Dear colleague,

The decay of an exciton population after a short pulse follows from two calculations. One solves the rate equation for an arbitrary annihilation coefficient $\gamma(t)$; the other finds $\gamma(t)$ from the motion of a pair of excitons. I give you both, in three dimensions and in one, and then put numbers into a model of a stack of metal-free phthalocyanine molecules.

## 1. Premises

1. The excitons are localized, incoherent singlet excitations in an infinite homogeneous medium of dimension $d=1$ or $d=3$. A small fraction of the molecules is excited, and the medium is treated as a continuum. The density $n(t)$ is a number per length for $d=1$ and a number per volume for $d=3$. Your signal is taken to be proportional to $n$.
2. A pulse at $t=0$ places the excitons independently and uniformly, with density $n_0$. None are created afterwards.
3. Each exciton decays by itself with a rate constant $k>0$, radiative and nonradiative channels together. It diffuses with a coefficient $D$, defined so that its mean square displacement along one axis is $2Dt$. Immobile excitons have $D=0$.
4. In an annihilation event one exciton hands its energy to another, and the doubly excited molecule returns at once to the first excited state: $S_1+S_1\to S_0+S_n\to S_0+S_1$. Each event thus removes one exciton. A pair at distance $r$ undergoes events at the rate $w(r)$, which is the sum over both directions of transfer. Either member is the one removed with probability $1/2$.
5. The density of further excitons around one member of a pair is taken to be the same as around any exciton, wherever the second member may be. I call this premise the closure. In Section 7 I compare it with a case that can be solved without it.

## 2. The rate equation and the pair equation

Let $\rho(r,t)$ be the density of ordered pairs of excitons at separation $r$, and write

$$\rho(r,t)=n(t)^2 f(r,t).$$

The pair correlation $f$ equals 1 for independent positions, so premise 2 gives $f(r,0)=1$. The mean density of partners at distance $r$ from a given exciton is $nf$.

The integral of $w\rho$ over all separations counts every pair twice. The number of events per unit time and unit volume (or length) is therefore half of that integral. Each event removes one exciton, and adding the first-order decay gives

$$\frac{dn}{dt}=-kn-\gamma(t)\,n^2,\qquad \gamma(t)=\frac12\int w(r)\,f(r,t)\,d^dr. \tag{1}$$

This fixes my convention: $\gamma n^2$ is the rate of loss of excitons, with the factor $1/2$ from the counting of pairs contained in $\gamma$. The unit of $\gamma$ is volume per time for $d=3$ and length per time for $d=1$.

To find $f$, list the ways in which the pair density changes.

- The two members move independently, so their mean square displacements add and their separation diffuses with the coefficient $2D$.
- Either member decays by itself, which removes the pair at the rate $2k$.
- The two annihilate with each other at the rate $w(r)$.
- Either member is removed by a third exciton. By the closure, third excitons surround it with the density $nf$, and it is the loser in half of the events. Its rate of removal is $\tfrac12 n\int wf\,d^dr=\gamma n$, and that of the pair is $2\gamma n$.

Together these give

$$\frac{\partial\rho}{\partial t}=2D\nabla^2\rho-w\rho-2(k+\gamma n)\rho .$$

On the other hand, differentiating $\rho=n^2f$ and using (1) gives

$$\frac{\partial\rho}{\partial t}=n^2\frac{\partial f}{\partial t}-2(k+\gamma n)\rho .$$

The last terms of the two expressions cancel, and division by $n^2$ leaves

$$\frac{\partial f}{\partial t}=2D\nabla^2f-w(r)f,\qquad f(r,0)=1. \tag{2}$$

The density has dropped out of (2), and so has the first-order decay term. Under our premises $\gamma(t)$ is therefore a function of the time since the pulse that does not depend on $n_0$.

## 3. Solution for any annihilation coefficient

Equation (1) becomes linear in the reciprocal density $u=1/n$. Since $du/dt=-n^{-2}\,dn/dt$,

$$\frac{du}{dt}=ku+\gamma(t).$$

Multiplication by $e^{-kt}$ turns this into

$$\frac{d}{dt}\left(ue^{-kt}\right)=\gamma(t)\,e^{-kt}.$$

Integrate from $0$ to $t$ with $u(0)=1/n_0$ and take the reciprocal:

$$n(t)=\frac{n_0e^{-kt}}{1+n_0H(t)},\qquad H(t)=\int_0^t\gamma(s)\,e^{-ks}\,ds. \tag{3}$$

The step requires $\gamma$ to be integrable at $t=0$, which allows a divergence as $t^{-1/2}$. Two forms of $\gamma$ concern us.

**Constant coefficient.** For constant $\gamma$ the integral is $H=(\gamma/k)(1-e^{-kt})$, so

$$\boxed{\,n(t)=\frac{n_0e^{-kt}}{1+\dfrac{\gamma n_0}{k}\left(1-e^{-kt}\right)}\,} \tag{4}$$

The strength of annihilation is measured by the pure number $A=\gamma n_0/k$. For $kt\ll1$ the denominator is $1+\gamma n_0t$, and the decay starts with the finite slope $-n_0(k+\gamma n_0)$.

**Coefficient proportional to $t^{-1/2}$.** For $\gamma=g_0t^{-1/2}$ substitute $v=\sqrt{ks}$, so that $s^{-1/2}ds=2\,dv/\sqrt k$. With the error function defined by $\operatorname{erf}x=(2/\sqrt\pi)\int_0^xe^{-v^2}dv$,

$$H(t)=\frac{2g_0}{\sqrt k}\int_0^{\sqrt{kt}}e^{-v^2}dv=g_0\sqrt{\frac{\pi}{k}}\,\operatorname{erf}\sqrt{kt}.$$

Hence

$$\boxed{\,n(t)=\frac{n_0e^{-kt}}{1+n_0g_0\sqrt{\pi/k}\,\operatorname{erf}\sqrt{kt}}\,} \tag{5}$$

Here the strength is $B=n_0g_0\sqrt{\pi/k}$. For $kt\ll1$ the denominator is $1+2n_0g_0\sqrt t$, so the first losses grow as the square root of time.

It remains to find which kind of motion produces which coefficient.

## 4. Diffusion in one dimension

Let the excitons annihilate on contact. This is the limit in which $w$ is infinite inside a contact region and zero outside it. The correlation $f$ then vanishes on the boundary of the region and obeys the free diffusion equation outside. Every pair that enters the region reacts, so for $t>0$ the integral $\int wf\,d^dr$ in (1) equals the diffusive current of $f$ into the region.

On a line I take the contact region to be a point. For separations $x>0$, equation (2) becomes

$$\frac{\partial f}{\partial t}=2D\frac{\partial^2f}{\partial x^2},\qquad f(0,t)=0,\qquad f(x,0)=1 .$$

This problem contains no fixed length, so we seek $f$ as a function of $\xi=x/\sqrt{8Dt}$. The time derivative is $-\xi f'/(2t)$ and the right side is $f''/(4t)$, where primes denote derivatives with respect to $\xi$. Thus $f''+2\xi f'=0$, and $f'$ is proportional to $e^{-\xi^2}$. The conditions $f=0$ at $\xi=0$ and $f\to1$ as $\xi\to\infty$ fix both constants of integration. With the mirror image for $x<0$,

$$f(x,t)=\operatorname{erf}\frac{|x|}{\sqrt{8Dt}}. \tag{6}$$

The slope of (6) next to the origin has the magnitude $1/\sqrt{2\pi Dt}$. The current from each side is $2D$ times this slope. There are two sides, and (1) supplies the factor $1/2$, so

$$\gamma(t)=\frac{2D}{\sqrt{2\pi Dt}}=\sqrt{\frac{2D}{\pi t}},\qquad g_0=\sqrt{\frac{2D}{\pi}}. \tag{7}$$

The coefficient falls because the depleted zone around each surviving exciton, of width $\sqrt{8Dt}$, keeps growing, and the gradient that feeds the reaction flattens.

Define the diffusion length as $L=\sqrt{2D/k}$, the root mean square displacement along one axis in the time $1/k$. Then $g_0\sqrt{\pi/k}=L$, and (5) reads

$$n(t)=\frac{n_0e^{-kt}}{1+n_0L\operatorname{erf}\sqrt{kt}}. \tag{8}$$

The strength $B=n_0L$ is the number of excitons initially present in one diffusion length.

## 5. Diffusion in three dimensions

Now let the diffusion be isotropic and the contact region a sphere of radius $R$. I assume $n_0R^3\ll1$ and leave out the pairs that start inside the sphere. For $r>R$, equation (2) is

$$\frac{\partial f}{\partial t}=\frac{2D}{r}\frac{\partial^2(rf)}{\partial r^2},\qquad f(R,t)=0,\qquad f(r,0)=1 .$$

The function $\psi=r(1-f)$ obeys $\partial\psi/\partial t=2D\,\partial^2\psi/\partial r^2$, with $\psi=R$ at $r=R$ and $\psi=0$ at $t=0$. This is the equation of Section 4 in the variable $r-R$, with the boundary and initial values exchanged and scaled by $R$. Its solution is $R$ times the complementary error function $\operatorname{erfc}=1-\operatorname{erf}$, which gives

$$f(r,t)=1-\frac Rr\operatorname{erfc}\frac{r-R}{\sqrt{8Dt}} .$$

The slope at contact is $1/R+1/\sqrt{2\pi Dt}$. Multiply it by $2D$ for the current density, by $4\pi R^2$ for the area of the sphere and by the $1/2$ of (1):

$$\gamma(t)=4\pi DR\left(1+\frac{R}{\sqrt{2\pi Dt}}\right). \tag{9}$$

In three dimensions the correlation approaches the stationary profile $1-R/r$, which carries a steady current. The coefficient therefore tends to the constant $4\pi DR$, whereas on a line it tends to zero.

The two terms of (9) have the two forms integrated in Section 3, and $H$ is linear in $\gamma$. Using $D=kL^2/2$,

$$H(t)=2\pi RL^2\left(1-e^{-kt}\right)+2\pi R^2L\operatorname{erf}\sqrt{kt}. \tag{10}$$

The ratio of the second term to the first is the mean of $R/\sqrt{2\pi Ds}$ over $0<s<t$, taken with the weight $e^{-ks}$. Because the averaged function decreases, the ratio falls monotonically, from $2R/\sqrt{2\pi Dt}$ at $kt\ll1$ to $R/L$ at $kt\gg1$. It is small when $t\gg R^2/D$ and $R\ll L$. Under these two conditions three-dimensional diffusion gives equation (4) with $\gamma=4\pi DR$.

## 6. Immobile excitons with Förster transfer

Set $D=0$ and let the transfer follow Förster's point-dipole law, with the orientation factor taken as a constant and the law applied at all distances. Write the rate for one direction as $k(R_A/r)^6$. This defines the annihilation radius $R_A$ as the distance at which transfer to an already excited molecule is as fast as first-order decay. The two directions together give

$$w(r)=\frac{C}{r^6},\qquad C=2kR_A^6 .$$

Without diffusion, equation (2) is solved at each distance separately by $f=e^{-Ct/r^6}$. The volume element is $\Omega_dr^{d-1}dr$, with $\Omega_3=4\pi$ and $\Omega_1=2$, so

$$\gamma(t)=\frac{\Omega_d}{2}\int_0^\infty\frac{C}{r^6}\,e^{-Ct/r^6}\,r^{d-1}\,dr .$$

Substitute $q=Ct/r^6$. Then $C/r^6=q/t$, $r^d=(Ct/q)^{d/6}$ and $dr/r=-dq/(6q)$. The remaining integral is Euler's integral for the gamma function $\Gamma$:

$$\gamma(t)=\frac{\Omega_d}{12\,t}(Ct)^{d/6}\int_0^\infty q^{-d/6}e^{-q}\,dq=\frac{\Omega_d}{12}\,\Gamma\!\left(1-\frac d6\right)C^{d/6}\,t^{d/6-1}. \tag{11}$$

For $d=3$ the exponent of $t$ is $-1/2$ and $\Gamma(1/2)=\sqrt\pi$. Equation (5) therefore applies, with

$$g_0=\frac{\pi^{3/2}}{3}\sqrt{2k}\,R_A^3,\qquad B=\frac{\sqrt2\,\pi^2}{3}\,n_0R_A^3 . \tag{12}$$

For $d=1$ equation (11) gives $\gamma\propto t^{-5/6}$, which you would insert into (3) in place of the square-root law.

Diffusion on a line and static Förster transfer in three dimensions thus lead to the same function (5), with $B$ proportional to $n_0$ in both. A fit to (5) determines $B$ and $k$, but it cannot decide between these two mechanisms.

## 7. A test of the closure on a line

For $k=0$ the problem of Section 4 can be solved without premise 5. Take a chain of sites with spacing $a$, on which an exciton hops to each neighbour at the rate $\nu$, so that $D=\nu a^2$. A hop onto an occupied site leaves one exciton there, as premise 4 demands.

Let $E_m$ be the probability that $m$ consecutive sites are all empty, with $E_0=1$. Such an interval becomes empty when its single exciton sits on an end site and hops out; for each end, this arrangement has the probability $E_{m-1}-E_m$. The interval ceases to be empty when an exciton on an adjacent site hops in; for each end, that arrangement has the probability $E_m-E_{m+1}$. Hence

$$\frac{dE_m}{dt}=2\nu\left(E_{m+1}-2E_m+E_{m-1}\right).$$

In the continuum limit, with $x=ma$, this is $\partial E/\partial t=2D\,\partial^2E/\partial x^2$. Independent initial positions give $E(x,0)=e^{-n_0x}$. The density $(1-E_1)/a$ becomes the value at $x=0$ of $Q=-\partial E/\partial x$.

The function $Q$ obeys the same diffusion equation. Its slope vanishes at $x=0$, because $E(0,t)=1$ is constant in time. We may therefore extend $Q$ as an even function, starting from $n_0e^{-n_0|x|}$, and propagate it with the Gaussian kernel. Completing the square in the exponent gives

$$\frac{n}{n_0}=\int_{-\infty}^{\infty}\frac{e^{-x^2/(8Dt)}}{\sqrt{8\pi Dt}}\,e^{-n_0|x|}\,dx=e^{z^2}\operatorname{erfc}z,\qquad z=n_0\sqrt{2Dt}. \tag{13}$$

The closure result (8) becomes, for $k\to0$,

$$\frac{n}{n_0}=\frac{1}{1+2z/\sqrt\pi}. \tag{14}$$

Both expressions begin as $1-2z/\sqrt\pi$, which confirms the coefficient in (7). They part at second order, where (13) has $z^2$ and (14) has $4z^2/\pi$. For large $z$ they approach $1/(\sqrt\pi z)$ and $\sqrt\pi/(2z)$ respectively. For $k=0$, then, the closure reproduces the initial loss and the late $t^{-1/2}$ law, while its late amplitude is too large by the factor $\pi/2$.

## 8. What to extract from your traces

In both (4) and (5), $H(t)$ has a finite limit. The tail of the decay is therefore exponential with the rate $k$, and its amplitude extrapolated to $t=0$ is $n_0/(1+A)$ or $n_0/(1+B)$. Once you have $k$ from the tail, form

$$Y(t)=\frac{n_0e^{-kt}}{n(t)}-1=n_0H(t). \tag{15}$$

This needs the signal relative to its initial value and no absolute calibration. The plateau $Y(\infty)$ is $A$ or $B$ and is proportional to $n_0$. The normalized curve $Y(t)/Y(\infty)$ is independent of $n_0$: it is $1-e^{-kt}$ for a constant coefficient and $\operatorname{erf}\sqrt{kt}$ for the square-root law. The first reaches one half at $kt=\ln2$, the second at $kt$ = 0.227.

For a time-integrated measurement, define the fluorescence yield relative to its low-density value as $\Phi=(k/n_0)\int_0^\infty n\,dt$. In (4) the substitution $\eta=1-e^{-kt}$ gives

$$\Phi=\int_0^1\frac{d\eta}{1+A\eta}=\frac{\ln(1+A)}{A}. \tag{16}$$

In (5) the substitution $y=kt$ gives

$$\Phi=\int_0^\infty\frac{e^{-y}\,dy}{1+B\operatorname{erf}\sqrt y}. \tag{17}$$

By the time integral of (1), $1-\Phi$ is the fraction of the excitons lost by annihilation.

## 9. A model H₂-phthalocyanine stack

Take parallel stacks with no transfer between them and contact annihilation within each. I assume a molecular spacing $a$ of 0.35 nm, a cross-section $\sigma$ of 1.5 nm² per stack, a hopping rate $\nu$ of 5 ps⁻¹ to each neighbour and a lifetime $1/k$ of 250 ps. These are round model parameters, and the results below belong to the model, not to the real compound. Let your pulse excite a fraction $p$ = 0.01 of the molecules.

The diffusion coefficient $D=\nu a^2$ is 0.0061 cm²/s. The diffusion length $L$ is 17.5 nm, or 50 molecular spacings, and (7) gives $g_0$ = 0.624 nm ps$^{-1/2}$. The mean initial distance between excitons, $1/n_0=a/p$, is 35 nm, so that $B=n_0L$ = 0.500.

To express this per volume, write $N=n/\sigma$. Equation (1) keeps its form for $N$, with the coefficient $\sigma\gamma$. The initial volume density is 1.90 × 10¹⁹ cm⁻³.

For comparison I take the constant-coefficient law (4) with the same tail, that is, with $A=B$. Its volume coefficient is $kL\sigma$ = 1.05 × 10⁻¹⁰ cm³/s. The table lists the stack's coefficient and three survival fractions $n/n_0$.

| $t$ (ps) | $\sigma\gamma(t)$ (cm³/s) | No annihilation | Stack, eq. (8) | Constant $\gamma$, eq. (4) |
|---|---|---|---|---|
| 2 | 6.62 × 10⁻¹⁰ | 0.992 | 0.944 | 0.988 |
| 10 | 2.96 × 10⁻¹⁰ | 0.961 | 0.865 | 0.942 |
| 50 | 1.32 × 10⁻¹⁰ | 0.819 | 0.662 | 0.751 |
| 250 | 5.92 × 10⁻¹¹ | 0.368 | 0.259 | 0.280 |
| 750 | 3.42 × 10⁻¹¹ | 0.0498 | 0.0334 | 0.0338 |

To apply the test of Section 7 at this density, switch off the first-order decay and let the excitons diffuse for 250 ps, so that $z$ = 0.500. Equation (13) leaves a fraction 0.616 of them and the closure (14) leaves 0.639, which is higher by 3.8 percent.

With the decay restored, the two annihilation curves of the table share the tail $e^{-kt}$ with the relative amplitude 0.667, and the stack curve lies below the other at each listed time. The relative fluorescence yield is 0.745 for the stack, from (17), and 0.811 for the constant coefficient, from (16). In a plot of $Y(t)$ you would see the stack reach half of its plateau at 56.9 ps, while the constant coefficient with the same plateau takes 173 ps.

The stack's curve rises at first as $\sqrt t$ and that of the constant coefficient only linearly, yet both level off at the same plateau. The figure shows $Y(t)$ from (15) for the two laws, with $A=B$ = 0.500 and $1/k$ = 250 ps, and marks the times at which each reaches half of the plateau. It is therefore the early part of your traces, and not the tail, that tells the two laws apart.

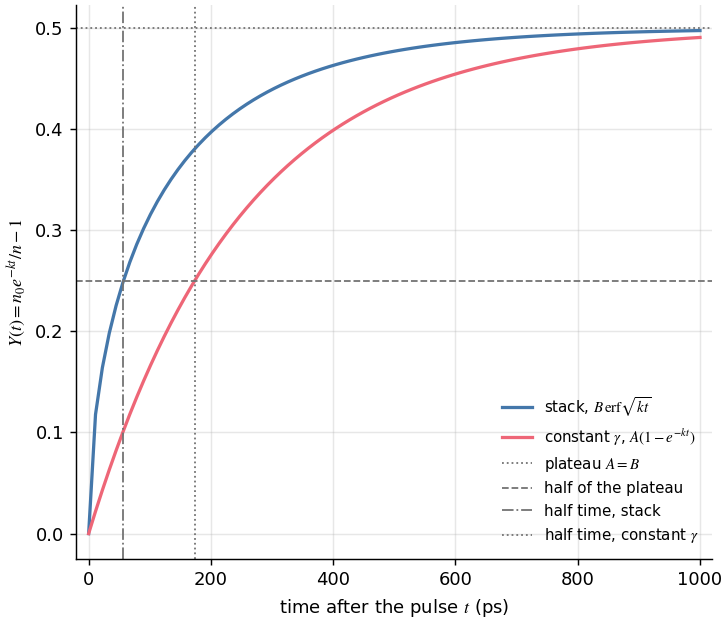

